\section*{Quadratic error bound and fixed-amplitude penalty}

I work in atomic units with real functions. Let $F$ be a self-adjoint one-electron operator that is bounded below, either a Fock operator or a local operator chosen as zeroth order. My first premise is that the occupied orbitals obey $F\phi_k=e_k\phi_k$ in the complete one-electron space, not merely within a finite basis. With $O=\sum_k|\phi_k\rangle\langle\phi_k|$, the strong-orthogonality projector is $Q=(1-O_1)(1-O_2)$, where the subscripts label the electrons. For an occupied pair $ij$, let $\Phi$ be the normalised singlet or triplet spatial function made from $\phi_i$ and $\phi_j$, and set
\begin{equation}
e_{ij}=e_i+e_j,\qquad A=F_1+F_2-e_{ij},\qquad g=1/r_{12}.
\end{equation}
I take $g\Phi$ to be square integrable. The first-order pair function $u_*$ and the second-order pair energy are defined by
\begin{equation}\label{pair}
Au_*=-Qg\Phi,\qquad Qu_*=u_*,\qquad E_{ij}=\langle\Phi|g|u_*\rangle .
\end{equation}
I call a trial function $u$ admissible if $Qu=u$ and $\langle u|A|u\rangle$ is finite. It gives two estimates of $E_{ij}$, the Hylleraas functional and the linear estimate:
\begin{equation}\label{HL}
H_{ij}[u]=\langle u|A|u\rangle+2\langle u|g|\Phi\rangle,\qquad L_{ij}[u]=\langle\Phi|g|u\rangle .
\end{equation}
Finally, $e_{\rm low}$ is the bottom of the spectrum of $F$ on the range of $1-O$, continuum included. My second premise is a positive gap,
\begin{equation}
\Delta=2e_{\rm low}-e_{ij}>0 .
\end{equation}

\subsection*{Problem 1. The gap as an operator bound}

Show that every admissible $u$ satisfies
\begin{equation}\label{gap}
\langle u|A|u\rangle\ge\Delta\,\|u\|^2 ,
\end{equation}
and that \eqref{pair} has a unique solution. Can the condition $Qu=u$ be dropped? Can $e_{\rm low}$ be taken from a finite basis?

\paragraph{Solution.} The occupied orbitals are eigenfunctions of $F$, so $F$ commutes with $O$, and $A$ commutes with $Q$. In the range of $Q$ both electrons lie in the virtual space, where the spectral theorem gives $F_1\ge e_{\rm low}$ and $F_2\ge e_{\rm low}$. Adding these and subtracting $e_{ij}$ gives \eqref{gap}. Since $\Delta>0$, the operator $A$ has a bounded inverse on the range of $Q$, and $u_*=-A^{-1}Qg\Phi$ exists and is unique.

The projector cannot be dropped. Because $A\Phi=0$, a multiple $N\Phi$ has $H_{ij}=2N\langle\Phi|g|\Phi\rangle$, which falls without limit as $N\to-\infty$.

By the Rayleigh--Ritz principle, the lowest eigenvalue of $F$ in a finite set of virtual functions lies at or above $e_{\rm low}$. If it lies above, some virtual function $\chi$ has a lower expectation value of $F$. The singlet product $\chi(1)\chi(2)$ then violates \eqref{gap} written with that eigenvalue. I therefore need the bottom of the complete virtual spectrum.

\subsection*{Problem 2. The errors of the two estimates}

Write an admissible trial function as $u=u_*+\delta u$. Find the errors of $H_{ij}[u]$ and $L_{ij}[u]$, and their orders in $\delta u$.

\paragraph{Solution.} I expand \eqref{HL} and use $Q\,\delta u=\delta u$:
\begin{equation}
H_{ij}[u]=H_{ij}[u_*]+2\langle\delta u|Au_*+Qg\Phi\rangle+\langle\delta u|A|\delta u\rangle .
\end{equation}
The middle term vanishes by \eqref{pair}. The scalar product of \eqref{pair} with $u_*$ gives $\langle u_*|A|u_*\rangle=-E_{ij}$, so $E_{ij}\le0$ and $H_{ij}[u_*]=E_{ij}$. With \eqref{gap} I obtain the quadratic error bound
\begin{equation}\label{bound}
\varepsilon\equiv H_{ij}[u]-E_{ij}=\langle\delta u|F_1+F_2-e_{ij}|\delta u\rangle\ge(2e_{\rm low}-e_{ij})\|\delta u\|^2\ge0 .
\end{equation}
The functional is thus an upper bound to the second-order pair energy, and its error is quadratic in $\delta u$. Read from right to left, the same line bounds the error of the function by the error of the energy: $\|\delta u\|\le\sqrt{\varepsilon/\Delta}$.

The linear estimate has no such cancellation:
\begin{equation}
L_{ij}[u]-E_{ij}=\langle\Phi|g|\delta u\rangle=-\langle u_*|A|\delta u\rangle .
\end{equation}
This error is of first order and changes sign with $\delta u$. As $A$ is positive on admissible functions, it defines a scalar product, and the Cauchy--Schwarz inequality gives
\begin{equation}
|L_{ij}[u]-E_{ij}|\le\sqrt{|E_{ij}|\,\varepsilon}.
\end{equation}
Equality holds for a pure error of scale, $\delta u=\eta u_*$. Then $\varepsilon=\eta^2|E_{ij}|$, while $L_{ij}-E_{ij}=-\eta|E_{ij}|$. For $\eta>0$ and nonzero $E_{ij}$ the linear estimate lies below the pair energy, so it is not an upper bound.

\subsection*{Problem 3. Eliminating the orbital amplitudes}

Take the explicitly correlated trial function
\begin{equation}
u=\sum_a t_aw_a+\sum_m c_mx_m,\qquad x_m=Qf_m(r_{12})\Phi ,
\end{equation}
where the $w_a$ are built from products of virtual orbitals and the $x_m$ are projected geminals. All are admissible, and together they are linearly independent. Minimise $H_{ij}$ over $t$ at given $c$, and express both estimates through $c$.

\paragraph{Solution.} I define the matrices and vectors
\begin{equation}
\begin{gathered}
D_{ab}=\langle w_a|A|w_b\rangle,\quad C_{am}=\langle w_a|A|x_m\rangle,\quad B_{mn}=\langle x_m|A|x_n\rangle,\\
K_a=\langle w_a|g|\Phi\rangle,\quad V_m=\langle x_m|g|\Phi\rangle ,
\end{gathered}
\end{equation}
and assume that they are evaluated without further approximation. The functional becomes
\begin{equation}
H_{ij}=t^TDt+2t^TCc+c^TBc+2t^TK+2c^TV .
\end{equation}
By \eqref{gap}, $D$ is positive definite, so the minimum over $t$ lies at $t=-D^{-1}(K+Cc)$. The trial function with these amplitudes is
\begin{equation}\label{uc}
u(c)=-\sum_a(D^{-1}K)_aw_a+\sum_mc_m\tilde x_m,\qquad \tilde x_m=x_m-\sum_a(D^{-1}C)_{am}w_a .
\end{equation}
Each $\tilde x_m$ satisfies $\langle w_a|A|\tilde x_m\rangle=0$, so the two sums in $u(c)$ do not couple through $A$. Inserting $u(c)$ into \eqref{HL} gives
\begin{equation}\label{Hc}
H(c)=E_{\rm conv}+2c^T\tilde V+c^T\tilde Bc,\qquad L(c)=E_{\rm conv}+c^T\tilde V ,
\end{equation}
with
\begin{equation}\label{tilde}
E_{\rm conv}=-K^TD^{-1}K,\quad \tilde V=V-C^TD^{-1}K,\quad \tilde B=B-C^TD^{-1}C .
\end{equation}
Here $E_{\rm conv}$ is the conventional pair energy of the orbital basis, and $\tilde B_{mn}=\langle\tilde x_m|A|\tilde x_n\rangle$. With the overlap matrix $\tilde S_{mn}=\langle\tilde x_m|\tilde x_n\rangle$, the bound \eqref{gap} reads $\tilde B\ge\Delta\tilde S$. The $\tilde x_m$ are linearly independent, so $\tilde B$ is positive definite.

\subsection*{Problem 4. The price of fixing the amplitudes}

Let $c$ be prescribed while $t$ is still optimised. Compare $H(c)$ and $L(c)$ with the fully optimised energy.

\paragraph{Solution.} The minimum of \eqref{Hc} lies at $c_{\rm opt}=-\tilde B^{-1}\tilde V$. There the two estimates coincide:
\begin{equation}
H(c_{\rm opt})=L(c_{\rm opt})=E_{\rm conv}-W,\qquad W=c_{\rm opt}^T\tilde Bc_{\rm opt}\ge0 .
\end{equation}
I call $W$ the geminal gain. Substituting $\tilde V=-\tilde Bc_{\rm opt}$ in \eqref{Hc} and completing the square gives the penalty
\begin{equation}\label{pen}
P\equiv H(c)-H(c_{\rm opt})=(c-c_{\rm opt})^T\tilde B\,(c-c_{\rm opt})\ge0 .
\end{equation}
For the linear estimate I find instead
\begin{equation}\label{lin}
\Lambda\equiv L(c)-H(c_{\rm opt})=(c-c_{\rm opt})^T\tilde V ,
\end{equation}
which is of first order in the amplitude error and can have either sign. Without orbital products the tildes drop out, and $L(c)$ is simply $c^TV$.

The total error now splits into two non-negative parts,
\begin{equation}\label{split}
H(c)-E_{ij}=\big[H(c_{\rm opt})-E_{ij}\big]+P .
\end{equation}
The bracket is the error of the basis, and it is non-negative by \eqref{bound}. Fixing the amplitudes therefore keeps the upper bound. Moreover, \eqref{uc} and $\tilde B\ge\Delta\tilde S$ give
\begin{equation}\label{dist}
\|u(c)-u(c_{\rm opt})\|^2=(c-c_{\rm opt})^T\tilde S\,(c-c_{\rm opt})\le P/\Delta .
\end{equation}
For a single geminal with $c_{\rm opt}\ne0$, I put $c=(1+\eta)c_{\rm opt}$ and get
\begin{equation}\label{eta}
P=\eta^2W,\qquad \Lambda=-\eta W .
\end{equation}
When $0<|\eta|<1$, the fixed amplitude improves on $E_{\rm conv}$, and its penalty is smaller than the error $|\Lambda|$ of the linear estimate.

\subsection*{Problem 5. A zeroth order for H$^-$}

To apply these results to H$^-$, I need an orbital that satisfies the first premise. As a model I take the Hulth\'en operator
\begin{equation}
F=-\tfrac12\nabla^2+U(r),\qquad U(r)=-\frac{\mu}{e^{\mu r}-1},\qquad 1\le\mu<2 .
\end{equation}
The potential behaves as $-1/r$ at the nucleus and decays exponentially, so a distant electron sees a neutral core. Find the occupied orbital, $e_{\rm low}$ and $\Delta$.

\paragraph{Solution.} Set $\kappa=1-\mu/2$, $\lambda=1+\mu/2$ and $y=e^{-\kappa r}-e^{-\lambda r}$. Since $\lambda^2-\kappa^2=2\mu$, I have
\begin{equation}
y''-\kappa^2y=-2\mu e^{-\lambda r}=2Uy .
\end{equation}
Hence $\phi\propto y/r$ is an eigenfunction with energy $-\kappa^2/2$. It has no node, so it is the ground state. Its normalised radial density is
\begin{equation}
p(r)=4\pi r^2\phi^2=n\,y^2,\qquad n=4\kappa\lambda/\mu^2 .
\end{equation}
Both electrons occupy it, and $\Phi=\phi(1)\phi(2)$. The Hamiltonian of H$^-$ differs from $F_1+F_2$ by $g$ and by the one-electron terms $-1/r-U$. Each of the latter leaves the other electron in $\phi$ and is removed by $Q$. Equation \eqref{pair} therefore applies, and $E_{ij}$ is the double-excitation part of the second-order energy in this partition.

Next I look for other bound levels. The inequality $e^z-1>z^2$ for $z>0$ gives $U>-1/(\mu r^2)\ge-1/r^2$. For angular momentum $l\ge1$ the centrifugal term $l(l+1)/(2r^2)$ then makes the effective potential positive, and nothing is bound. For $l=0$ I compare with $\mu=1/2$, where the regular radial solution at zero energy is $(1-e^{-r/2})(1-3e^{-r/2})$. It has one node at $r>0$, so by Sturm's oscillation theorem that potential binds one $s$ level. At every $r$ the potential rises with $\mu$, so my range of $\mu$ holds no second level.

As $U$ vanishes at infinity, the virtual spectrum is the continuum starting at zero:
\begin{equation}
e_{\rm low}=0,\qquad \Delta=\kappa^2 .
\end{equation}
I assume $\kappa=0.3$, which means $\mu=1.4$. The gap is then $0.0900$ hartree, or $2.45$ eV. This value and all numbers below belong to the model.

\subsection*{Problem 6. What a small gap allows}

Show that the constant $\Delta$ in \eqref{bound} cannot be increased for this model. How large can $\|\delta u\|$ be if the energy error is at most $\tau=0.001$ hartree?

\paragraph{Solution.} I use the normalised function
\begin{equation}
\psi_\beta\propto(\mathbf r_1\cdot\mathbf r_2)\,e^{-\beta(r_1+r_2)},\qquad \beta>0 .
\end{equation}
It is a sum of products of $p$ orbitals, which are orthogonal to $\phi$ by parity, so it is admissible. Each of these orbitals has kinetic energy $\beta^2/2$, and $U$ is negative. Together with \eqref{gap} this gives
\begin{equation}
\Delta\le\langle\psi_\beta|A|\psi_\beta\rangle<\Delta+\beta^2 .
\end{equation}
For $\delta u\propto\psi_\beta$ the ratio $\varepsilon/\|\delta u\|^2$ tends to $\Delta$ as $\beta\to0$, so no larger constant works.

The tolerance guarantees $\|\delta u\|\le\sqrt\tau/\kappa=0.105$, to be compared with $\|\Phi\|=1$. Diffuse errors approach this limit. For $\beta=0.1$, an error of norm $\sqrt{\tau/(\Delta+\beta^2)}=0.100$ costs less than $\tau$. At a given energy tolerance, the largest possible error of the pair function thus grows as $1/\kappa$ when the binding weakens.

\subsection*{Problem 7. Matrix elements and the cusp amplitude}

For the same model, take one function of orbital-product type and one Slater geminal,
\begin{equation}
w=(\mathbf r_1\cdot\mathbf r_2)\,\Phi,\qquad x=Qf\Phi,\qquad f(r_{12})=-\frac{e^{-\gamma r_{12}}}{\gamma}.
\end{equation}
Reduce the matrix elements to radial integrals, and find the amplitude $c$ that the cusp condition prescribes.

\paragraph{Solution.} I write $\langle\cdots\rangle_0$ for an average with weight $\Phi^2$. Let $h(r_1)$ and $v(r_1)$ be the averages of $f$ and $g$ over electron 2 with weight $\phi^2$, and let $\bar f=\langle f\rangle_0$ and $\bar v=\langle g\rangle_0$. The function $w$ is admissible by parity, and the projector acts on the geminal as
\begin{equation}
x=\big[f-h(r_1)-h(r_2)+\bar f\,\big]\Phi .
\end{equation}
Since $U$ is local and $A\Phi=0$, integration by parts gives, for multipliers $\xi$ and $\zeta$,
\begin{equation}
\langle\xi\Phi|A|\zeta\Phi\rangle=\tfrac12\langle\nabla_1\xi\cdot\nabla_1\zeta+\nabla_2\xi\cdot\nabla_2\zeta\rangle_0 .
\end{equation}
For $B$ I note that the average of $\nabla_1f$ over electron 2 is $\nabla_1h$. The cross term in $|\nabla_1f-\nabla_1h|^2$ therefore averages to $-2\langle h'^2\rangle_0$. For $C$ the terms with $h$ vanish by parity, and the rest contains $\mathbf r_2\cdot(\mathbf r_1-\mathbf r_2)+\mathbf r_1\cdot(\mathbf r_2-\mathbf r_1)=-r_{12}^2$. The results are
\begin{equation}\label{elements}
\begin{gathered}
D=\langle r_1^2\rangle_0,\qquad K=\langle\mathbf r_1\cdot\mathbf r_2\,g\rangle_0,\qquad C=-\tfrac12\langle r_{12}f'\rangle_0,\\
B=\langle f'^2\rangle_0-\langle h'^2\rangle_0,\qquad V=\langle fg\rangle_0-2\langle hv\rangle_0+\bar f\bar v .
\end{gathered}
\end{equation}
With $\|w\|^2=D^2/3$, the squared norm of $\tilde x=x-(C/D)w$ is
\begin{equation}
\tilde S=\langle f^2\rangle_0-2\langle h^2\rangle_0+\bar f^2-\frac{2C}{D}\langle\mathbf r_1\cdot\mathbf r_2\,f\rangle_0+\frac{C^2}{3}.
\end{equation}

The one-electron averages are integrals over $r$ with weight $p(r)$. To get $h$, I replace the angle between the electrons by $r_{12}$ and use $G(z)=(1+\gamma z)e^{-\gamma z}/\gamma^3$, whose derivative is $zf(z)$. The same substitution gives $v$:
\begin{equation}
h(r)=\int_0^\infty\frac{p(s)}{2rs}\big[G(r+s)-G(|r-s|)\big]ds,\qquad v(r)=\int_0^\infty\frac{p(s)\,ds}{\max(r,s)} .
\end{equation}
For the two-electron averages I use the Fourier transform of $\phi^2$,
\begin{equation}
\rho(k)=\frac nk\Big[\arctan\frac k{2\kappa}-2\arctan\frac k2+\arctan\frac k{2\lambda}\Big].
\end{equation}
For a function $q(r_{12})$ with transform $\hat q(k)$, the convolution theorem gives
\begin{equation}
\langle q\rangle_0=\int_0^\infty\frac{k^2\hat q\,\rho^2}{2\pi^2}\,dk,\qquad \langle\mathbf r_1\cdot\mathbf r_2\,q\rangle_0=\int_0^\infty\frac{k^2\hat q\,\rho'^2}{2\pi^2}\,dk .
\end{equation}
Every $\hat q$ that I need follows from the transform $4\pi/(k^2+\gamma^2)$ of $e^{-\gamma r}/r$, since each application of $-\partial/\partial\gamma$ supplies a factor $r$.

For the cusp I examine the residual of \eqref{pair} as $r_{12}\to0$ away from the nucleus. The kinetic energy contains $-\nabla^2$ in the relative coordinate, and $-\nabla^2f=-f''-2f'/r_{12}$ with $f'(0)=1$. Neither $w$ nor the projector terms contribute a singularity there, so
\begin{equation}
Au+Qg\Phi=\frac{1-2c}{r_{12}}\,\Phi+\text{bounded terms}.
\end{equation}
The singularity cancels for $c=1/2$, whatever the value of $\gamma$. This is my fixed amplitude.

\subsection*{Problem 8. The penalty in H$^-$}

Evaluate the penalty, the error of the linear estimate and the bound \eqref{dist} at $c=1/2$. Use two assumed geminal exponents: $\gamma=0.3$, equal to the decay constant $\kappa$ of the orbital, and $\gamma=1$.

\paragraph{Solution.} Quadrature of \eqref{elements} gives $D=9.170$ and $K=0.3091$, so $E_{\rm conv}=-0.01042$ hartree for both exponents. The remaining entries follow from \eqref{tilde}, \eqref{pen}, \eqref{lin} and \eqref{dist}, all in atomic units.

\begin{center}
\begin{tabular}{lrr}
 & $\gamma=0.3$ & $\gamma=1$\\ \hline
$C$ & $-0.5251$ & $-0.07598$\\
$\tilde B$ & $0.1097$ & $0.02037$\\
$\tilde V$ & $-0.06170$ & $-0.02227$\\
$\tilde S$ & $0.118$ & $0.00894$\\
$c_{\rm opt}$ & $0.5624$ & $1.093$\\ \hline
$H(c_{\rm opt})$ & $-0.04512$ & $-0.03477$\\
$H(1/2)$ & $-0.04469$ & $-0.02760$\\
$L(1/2)$ & $-0.04127$ & $-0.02155$\\
$P$ & $4.27 \times 10^{-4}$ & $0.00717$\\
$\Lambda$ & $0.00385$ & $0.0132$\\ \hline
$\|u(1/2)-u(c_{\rm opt})\|$ & $0.0215$ & $0.0561$\\
$\sqrt{P/\Delta}$ & $0.0689$ & $0.282$
\end{tabular}
\end{center}

The last two rows confirm \eqref{dist}. The energy cost per squared norm of an amplitude error is $\tilde B/\tilde S$, which is $10.3$ times the gap in the first column and $25.3$ times the gap in the second. At equal norm, a wrong geminal amplitude therefore costs more than the diffuse error with $\beta=0.1$ in Problem 6.

Both geminals satisfy the cusp condition, yet the one with $\gamma=\kappa$ has the smaller penalty and the lower optimised energy. By \eqref{bound}, that energy gives $E_{ij}\le-0.04512$ hartree. The fixed-amplitude result for $\gamma=1$ thus lies at least $0.0175$ hartree above $E_{ij}$. According to \eqref{split}, releasing $c$ removes $0.00717$ hartree of its error, and the rest belongs to the basis.

The relative amplitude errors of the cusp value are $\eta=-0.111$ and $\eta=-0.543$. By \eqref{eta}, the linear estimate misses the optimised energy by the fractions $0.111$ and $0.543$ of the geminal gain. The Hylleraas functional with the same fixed amplitude loses the smaller fractions $0.0123$ and $0.294$, and it remains an upper bound to the pair energy of this model of H$^-$.

Each straight line $L(c)$ starts from $E_{\rm conv}$ together with its parabola $H(c)$, cuts it again at the minimum and then keeps falling. I plot these two estimates from \eqref{Hc} against the amplitude $c$ for $\gamma=0.3$ and $\gamma=1$, with $\kappa=0.3$ and with $t$ optimised at every $c$. The cusp value $c=1/2$ lies in the flat bottom of the first parabola, near $c_{\rm opt}=0.5624$, but on the slope of the second, whose minimum is at $c_{\rm opt}=1.093$.

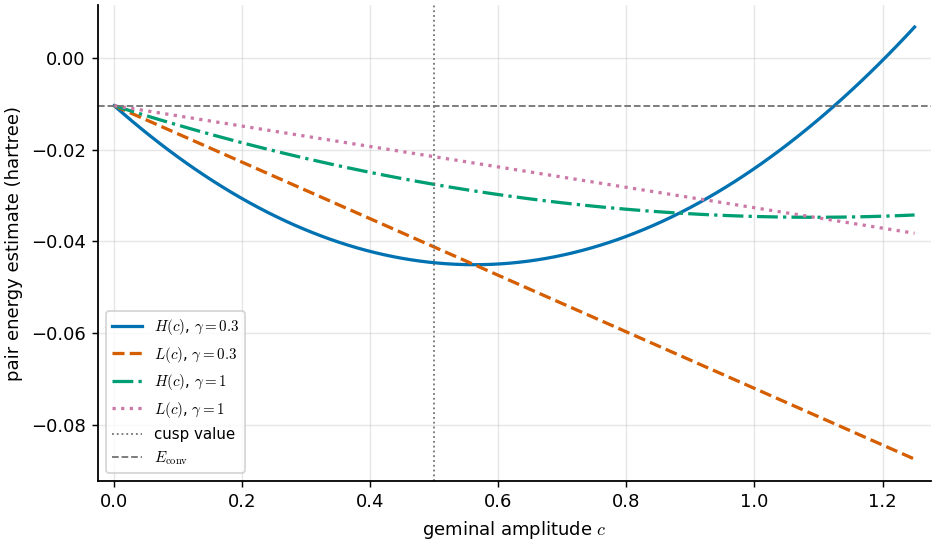

